# Spin weights of naphthalene: a wrong count and its repair

My first count of the nuclear-spin weights of naphthalene, 52 : 48 : 48 : 48, is **wrong**. I keep it below with its faulty line marked, then trace the fault and derive the weights 76 : 60 : 60 : 60 that replace it.

## Premises and conventions

I represent naphthalene, $\mathrm{C_{10}H_8}$, by a model with the following assumed properties. The frame is rigid and planar with symmetry $D_{2h}$. The carbon nuclei are identical bosons of spin zero, and the protons are fermions of spin $1/2$. The electronic and vibrational state is totally symmetric, and the Hamiltonian contains no nuclear spin. All results below belong to this model.

The principal axes $a$ and $b$ lie in the plane, and $c$ is normal to it. I call a set of four protons at $(\pm p,\pm q,0)$, with $p$ and $q$ both nonzero, a *quartet*. The naphthalene model has two quartets, and the same model with a single quartet represents ethylene, $\mathrm{C_2H_4}$. Within a quartet I number the protons at $(p,q)$, $(p,-q)$, $(-p,-q)$ and $(-p,q)$ from 1 to 4. The rotations by $\pi$ about the three axes then permute them as

$$P_a=(12)(34),\qquad P_b=(14)(23),\qquad P_c=(13)(24).$$

With the identity $E$ these form the group $D_2$, in which each element is its own inverse and $P_aP_b=P_c$. In naphthalene each rotation acts on both quartets at once. I use the same symbols for the corresponding operators on the spin functions.

Each rotation exchanges an even number of proton pairs, and the exchange of carbon nuclei brings no sign. The Pauli principle therefore requires the product of rotor function and spin function to be unchanged by all three rotations. A permutation outside the group, such as $(12)$ alone, leads to a differently numbered frame that no rotation reaches. I assume that the wave functions of such frames do not overlap, so antisymmetrising over them turns each allowed product into one physical state and imposes no further condition.

I label the rotor levels $J_{K_aK_c}$, where $K_a$ and $K_c$ are the magnitudes of the projections of $\mathbf J$ on $a$ in the prolate limit and on $c$ in the oblate limit. Under the three rotations a rotor function takes the signs $s_a=(-1)^{K_a}$, $s_c=(-1)^{K_c}$ and $s_b=s_as_c$. With e for even and o for odd, the four species are these:

| $K_aK_c$ | Species | $s_a$ | $s_b$ | $s_c$ |
|---|---|---|---|---|
| ee | $A$ | $+$ | $+$ | $+$ |
| eo | $B_a$ | $+$ | $-$ | $-$ |
| oo | $B_b$ | $-$ | $+$ | $-$ |
| oe | $B_c$ | $-$ | $-$ | $+$ |

The product is unchanged when the spin function has the same signs as the rotor function. The *weight* of a level is thus the number of independent spin functions of its species, and it excludes the spatial degeneracy $2J+1$. These functions are selected by the projector

$$\Pi_s=\tfrac14\left(1+s_aP_a+s_bP_b+s_cP_c\right).\tag{1}$$

The four projectors are mutually orthogonal and add up to the identity. They commute with the spin-free Hamiltonian, so they divide the states into four spin isomers that it does not connect. They also commute with the total proton spin, so I can classify multiplets by species, total spin $I$ and projection $M$ together. Angular momenta are in units of $\hbar$. I write $n$ for the weights of one quartet and $g$ for those of naphthalene, and a superscript w marks a value from the wrong attempt.

## The wrong attempt

My plan is to classify the spin functions of one quartet from the largest $M$ downwards and then to couple two quartets.

**Step 1.** The state $|{\uparrow\uparrow\uparrow\uparrow}\rangle$ has $M=2$ and is unchanged by every permutation. Lowering it gives a quintet, $I=2$, of species $A$.

**Step 2.** The four states with $M=1$ are $d_1,\dots,d_4$, where $d_k$ has spin $k$ down and the others up. Equation (1) gives

$$\Pi_sd_1=\tfrac14\left(d_1+s_ad_2+s_cd_3+s_bd_4\right),$$

which is one state of each species. The $A$ combination belongs to the quintet. The raising operator annihilates the three $B$ combinations, because it preserves the species and there is no $B$ state at $M=2$. Each of them therefore heads a triplet, $I=1$, and I enter $n_B=3$ for each $B$ species.

**Step 3 (the faulty line).** The species $A$ is the totally symmetric one, and the totally symmetric functions of four spins $1/2$ form the multiplet $I=2$. I conclude, wrongly, that

$$A\ \equiv\ (I=2),\qquad n_A^{\mathrm w}=2\cdot2+1=5.\tag{W1}$$

**Step 4.** The signs of a product of two quartet functions are the products of their signs. Species $A$ therefore arises from $A\times A$ and from the three products $B_a\times B_a$, $B_b\times B_b$ and $B_c\times B_c$. Species $B_a$ arises from $A\times B_a$ and $B_b\times B_c$, each in two orders, and the other two $B$ species arise likewise. Hence

$$g_A=n_A^2+3n_B^2,\qquad g_B=2n_An_B+2n_B^2.\tag{2}$$

**Step 5.** Inserting $n_A^{\mathrm w}=5$ and $n_B=3$ gives the wrong answer

$$g_A^{\mathrm w}=52,\qquad g_B^{\mathrm w}=48.\tag{W2}$$

## The symptom

Because the four projectors add up to the identity, the four weights must add up to the dimension of the spin space. Eight protons have $2^8=256$ spin states, whereas (W2) gives

$$g_A^{\mathrm w}+3g_B^{\mathrm w}=196.$$

I have lost 60 states. The Pauli principle cannot have removed them, since each spin species has a rotor species with the same signs to pair with. Normalising the weights to fractions would conceal the loss, so this test has to be made on the raw counts.

A second test uses the trace of a rotation. The operator $P_a$ is $+1$ on $A$ and $B_a$ and $-1$ on $B_b$ and $B_c$, so its trace is $g_A-g_B$. In the basis of up and down product states, the same trace counts the states that $P_a$ leaves unchanged. A product state is unchanged when the two protons of each exchanged pair have equal projections. Four pairs give $2^4=16$ such states, but (W2) gives a difference of 4.

To locate the loss I combine the two parts of (2):

$$g_A+3g_B=(n_A+3n_B)^2,\qquad g_A-g_B=(n_A-n_B)^2.$$

Both tests thus reduce to tests on a single quartet. There the dimension must be $2^4=16$, and my count gives 14. The trace of each rotation must be $2^2=4$, and my count gives $5-3=2$. Two states are missing, and together they contribute $+2$ to the trace of each rotation. Both must therefore have all three signs positive, which puts them in species $A$.

Counting by $M$ identifies their spin. The quintet and the three triplets account for the single state at $M=2$ and the four states at $M=1$, and likewise for negative $M$. At $M=0$ they supply four states out of $\binom42=6$. The two remaining states have no partners at $M=\pm1$, so they are singlets, $I=0$.

## The faulty line

The fault is (W1), where I used "totally symmetric" in two senses. The functions unchanged by all $4!$ permutations of four spins number one for each $M$, and these do form the quintet. Membership of species $A$ demands less, namely invariance under $P_a$, $P_b$ and $P_c$. Step 1 proves that the quintet lies in $A$, and in Step 3 I took the converse for granted.

One counterexample refutes that converse. I define the pair singlet

$$\sigma_{ij}=\frac{|{\uparrow_i\downarrow_j}\rangle-|{\downarrow_i\uparrow_j}\rangle}{\sqrt2}=-\sigma_{ji}$$

and form $\sigma_{12}\sigma_{34}$, which has $I=0$. The single exchange $(12)$ reverses its sign, so it is not symmetric under all permutations. The rotation $P_a$ reverses both factors, $P_b$ turns the product into $\sigma_{43}\sigma_{21}$, and $P_c$ turns it into $\sigma_{34}\sigma_{12}$. All three results equal $\sigma_{12}\sigma_{34}$, so this singlet belongs to $A$.

Steps 1, 2 and 4 make no use of (W1). The value $n_B=3$ also survives, because neither missing state has a $B$ species.

## The mended derivation

### Weights from characters

The dimension of a subspace is the trace of its projector. With $\chi_E$ the dimension of the spin space and $\chi_a,\chi_b,\chi_c$ the traces of the three rotations, (1) gives the weight

$$\operatorname{Tr}\Pi_s=\tfrac14\left(\chi_E+s_a\chi_a+s_b\chi_b+s_c\chi_c\right).\tag{3}$$

This formula needs no assignment of $I$ to a species. The sum $s_a+s_b+s_c$ is $3$ for ee and $-1$ for each of eo, oo and oe.

For one quartet the characters are $16,4,4,4$, so

$$n_A=\tfrac14\left(16+3\cdot4\right)=7,\qquad n_B=\tfrac14\left(16-4\right)=3.$$

The ethylene model therefore has weight 7 for ee and weight 3 for eo, oe and oo.

For two quartets each character is squared, which gives $\chi_E=256$ and $\chi_a=\chi_b=\chi_c=16$. Equation (3) then yields

$$g_A=\tfrac14\left(256+3\cdot16\right)=76,\qquad g_B=\tfrac14\left(256-16\right)=60.\tag{4}$$

The coupling formula (2) with $n_A=7$ and $n_B=3$ gives the same two numbers. The weights now add up to 256 and differ by 16, so both tests are passed.

### The two singlets

The six quartet states with $M=0$ fall into three pairs, each of which the rotations map onto itself. An invariant function has equal coefficients within a pair, so the $A$ functions at $M=0$ are spanned by

$$u_a=\frac{|{\uparrow\uparrow\downarrow\downarrow}\rangle+|{\downarrow\downarrow\uparrow\uparrow}\rangle}{\sqrt2},\quad u_b=\frac{|{\uparrow\downarrow\downarrow\uparrow}\rangle+|{\downarrow\uparrow\uparrow\downarrow}\rangle}{\sqrt2},\quad u_c=\frac{|{\uparrow\downarrow\uparrow\downarrow}\rangle+|{\downarrow\uparrow\downarrow\uparrow}\rangle}{\sqrt2}.$$

Dirac's identity for two spins $1/2$ expresses their exchange operator as $P_{ij}=\tfrac12+2\,\mathbf I_i\cdot\mathbf I_j$. Summing over the six pairs of a quartet gives

$$\mathbf I^2=3+2\sum_{i<j}\mathbf I_i\cdot\mathbf I_j=\sum_{i<j}P_{ij}.$$

Of the six exchanges, two leave $u_a$ unchanged, two turn it into $u_b$ and two turn it into $u_c$. The same pattern holds for $u_b$ and $u_c$, so in this basis

$$\mathbf I^2=2\begin{pmatrix}1&1&1\\1&1&1\\1&1&1\end{pmatrix}.$$

The eigenvalues $I(I+1)$ are $6,0,0$. The first belongs to $(u_a+u_b+u_c)/\sqrt3$, the $M=0$ member of the quintet. The other two belong to

$$\Phi_1=\frac{u_c-u_b}{\sqrt2}=\sigma_{12}\sigma_{34},\qquad \Phi_2=\frac{2u_a-u_b-u_c}{\sqrt6}.$$

The line that replaces (W1) is therefore

$$A=(I=2)\oplus(I=0)\oplus(I=0),\qquad n_A=5+1+1=7.\tag{5}$$

### Total spin in naphthalene

To see which multiplets of naphthalene I lost, I weight each product state in the traces by $x^{2M}$. A free proton contributes $x+x^{-1}$, and an exchanged pair with equal projections contributes $x^2+x^{-2}$, so

$$\chi_E(x)=(x+x^{-1})^8,\qquad \chi_a(x)=\chi_b(x)=\chi_c(x)=(x^2+x^{-2})^4.$$

Applying (3) to the coefficient of $x^{2M}$ gives the number of states of each species at that $M$:

$$N_A(M)=\frac14\left[\binom{8}{4+M}+3t_M\right],\qquad N_B(M)=\frac14\left[\binom{8}{4+M}-t_M\right].$$

Here $t_M=\binom{4}{2+M/2}$ for even $M$, and $t_M=0$ for odd $M$. For $M=0,1,2,3,4$ the values of $N_A$ are 22, 14, 10, 2, 1, and those of $N_B$ are 16, 14, 6, 2, 0. A multiplet supplies one state at each $M$ with $|M|\le I$, so the number of multiplets of spin $I$ is $N(I)-N(I+1)$.

For comparison I couple the multiplets that the wrong attempt kept. Its $A$ species consists of $2\otimes2$ and three copies of $1\otimes1$, and each of its $B$ species consists of two copies each of $2\otimes1$ and $1\otimes1$. The Clebsch–Gordan series gives the columns marked wrong in this table of multiplet numbers:

| $I$ | $A$, wrong | $A$, mended | each $B$, wrong | each $B$, mended |
|---|---|---|---|---|
| 4 | 1 | 1 | 0 | 0 |
| 3 | 1 | 1 | 2 | 2 |
| 2 | 4 | 8 | 4 | 4 |
| 1 | 4 | 4 | 4 | 8 |
| 0 | 4 | 8 | 2 | 2 |
| States | 52 | 76 | 48 | 60 |

Equation (5) accounts for each difference. Either singlet on either quartet, coupled to the quintet of the other, gives an $A$ quintet, which makes four in all. Singlets on both quartets give four $A$ singlets, bringing the loss in $A$ to 24 states. Either singlet on either quartet, coupled to a triplet of the other, gives four triplets in each $B$ species, or 12 states. A slip confined to one species of a quartet has thus corrupted all four weights of naphthalene.

## The size of the error in naphthalene

### Weights and their ratio

I define $\rho=g_A/g_B$ and take the relative error to be the wrong value divided by the mended value, minus one.

| Quantity | Wrong | Mended | Relative error (%) |
|---|---|---|---|
| Weight of ee | 52 | 76 | -31.6 |
| Weight of eo, oe or oo | 48 | 60 | -20.0 |
| Sum of the weights | 196 | 256 | -23.4 |
| Ratio $\rho$ | 1.083 | 1.267 | -14.5 |

Both weights are too small, so their errors partly cancel in the ratio. The alternation $\rho-1$ between ee levels and the others is hit harder: I found 8.33 % in place of 26.7 %, too small by a factor of 3.2.

### Populations of two neighbouring levels

I now assume thermal equilibrium at temperature $T$, including equilibrium among the four isomers. A level of energy $\varepsilon$ then has a population proportional to $g\,(2J+1)\,e^{-\varepsilon/k_BT}$. The slip leaves the energies untouched. The population ratio of any ee level to any level of another species is therefore too low by 14.5 %, whatever the temperature and the rotational constants.

For a definite pair I take the rotor Hamiltonian

$$H/h=\nu_aJ_a^2+\nu_bJ_b^2+\nu_cJ_c^2$$

with the assumed constants $\nu_a=3.0$ GHz and $\nu_b=1.2$ GHz. The moments of inertia of a rigid planar frame obey $1/\nu_c=1/\nu_a+1/\nu_b$, which gives $\nu_c=0.857$ GHz. For $J=2$ I use the states $|K\rangle$ of projection $K$ on $a$. The combination $(|2\rangle-|{-2}\rangle)/\sqrt2$ is the eo level $2_{21}$, with $\varepsilon/h=4\nu_a+\nu_b+\nu_c$. The two ee functions $(|2\rangle+|{-2}\rangle)/\sqrt2$ and $|0\rangle$ give the block

$$\begin{pmatrix}4\nu_a+\nu_b+\nu_c&\sqrt3\,(\nu_b-\nu_c)\\ \sqrt3\,(\nu_b-\nu_c)&3(\nu_b+\nu_c)\end{pmatrix}.$$

Its upper eigenvalue is the level $2_{20}$, which lies above $2_{21}$ by $h\Delta$, where

$$\Delta=\sqrt{D^2+3(\nu_b-\nu_c)^2}-D,\qquad D=2\nu_a-\nu_b-\nu_c.$$

The assumed constants give $\Delta=44.5$ MHz. The population ratio of $2_{20}$ to $2_{21}$ is $\rho\,e^{-h\Delta/k_BT}$. At $T=5$ K it is 1.266, and the wrong weights make it 1.083.

No adjustment of the temperature can make up this difference. Since $\Delta>0$, the wrong ratio stays below $\rho^{\mathrm w}$ at every positive temperature, while the mended ratio exceeds $\rho^{\mathrm w}$ whenever

$$T>\frac{h\Delta}{k_B\ln(\rho/\rho^{\mathrm w})}=0.0137\ \mathrm K.$$

At which temperatures is the mended ratio beyond the reach of the wrong weights? I plot the population ratio of $2_{20}$ to $2_{21}$ against $T$ for both sets of weights, with $\Delta=44.5$ MHz held fixed. The wrong curve levels off at $\rho^{\mathrm w}=1.083$, whereas the mended curve crosses that ceiling at 0.0137 K and stays above it at every higher temperature, approaching $\rho=1.267$.

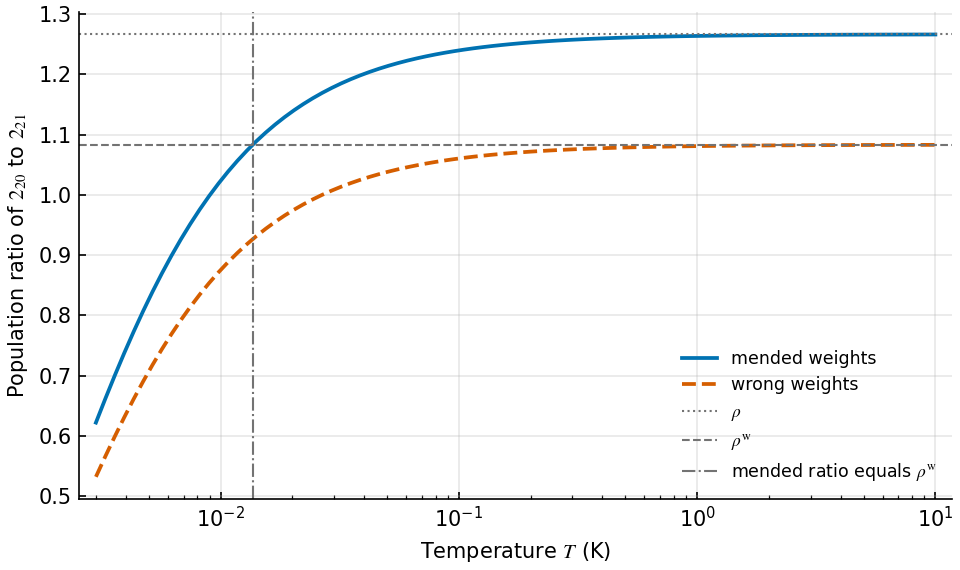

### Partition function and isomer fraction

Let $z_A$ be the sum of $(2J+1)e^{-\varepsilon/k_BT}$ over the ee levels, and let $z_B$ be the same sum over the other three species together. The partition function of rotation and nuclear spin is $Z=g_Az_A+g_Bz_B$. The quotient $Z^{\mathrm w}/Z$ is a mean of $g_A^{\mathrm w}/g_A$ and $g_B^{\mathrm w}/g_B$ with the positive weights $g_Az_A/Z$ and $g_Bz_B/Z$. At every temperature the wrong partition function is therefore too small by between 20.0 % and 31.6 %. It approaches the larger error as $T\to0$, where the ee ground level $0_{00}$ takes the whole population. The molar free energy $-RT\ln Z$ is correspondingly too high by between $0.223\,RT$ and $0.379\,RT$.

With $r=z_B/z_A$, the fraction of molecules in the ee isomer is $f=\rho/(\rho+r)$. If the four species have equal rotor sums, then $r=3$ and $f$ is 29.7 %, against the wrong value of 26.5 %. For general $r$ the shortfall is

$$f-f^{\mathrm w}=\frac{r\,(\rho-\rho^{\mathrm w})}{(\rho+r)(\rho^{\mathrm w}+r)}=\frac{\rho-\rho^{\mathrm w}}{\rho+\rho^{\mathrm w}+r+\rho\rho^{\mathrm w}/r}.$$

The last denominator is smallest at $r=\sqrt{\rho\rho^{\mathrm w}}$, which gives

$$0<f-f^{\mathrm w}\le\frac{\sqrt{\rho}-\sqrt{\rho^{\mathrm w}}}{\sqrt{\rho}+\sqrt{\rho^{\mathrm w}}}.$$

Dropping the two singlets of each quartet thus underestimates the equilibrium share of the ee isomer at every positive temperature, by at most 3.91 percentage points.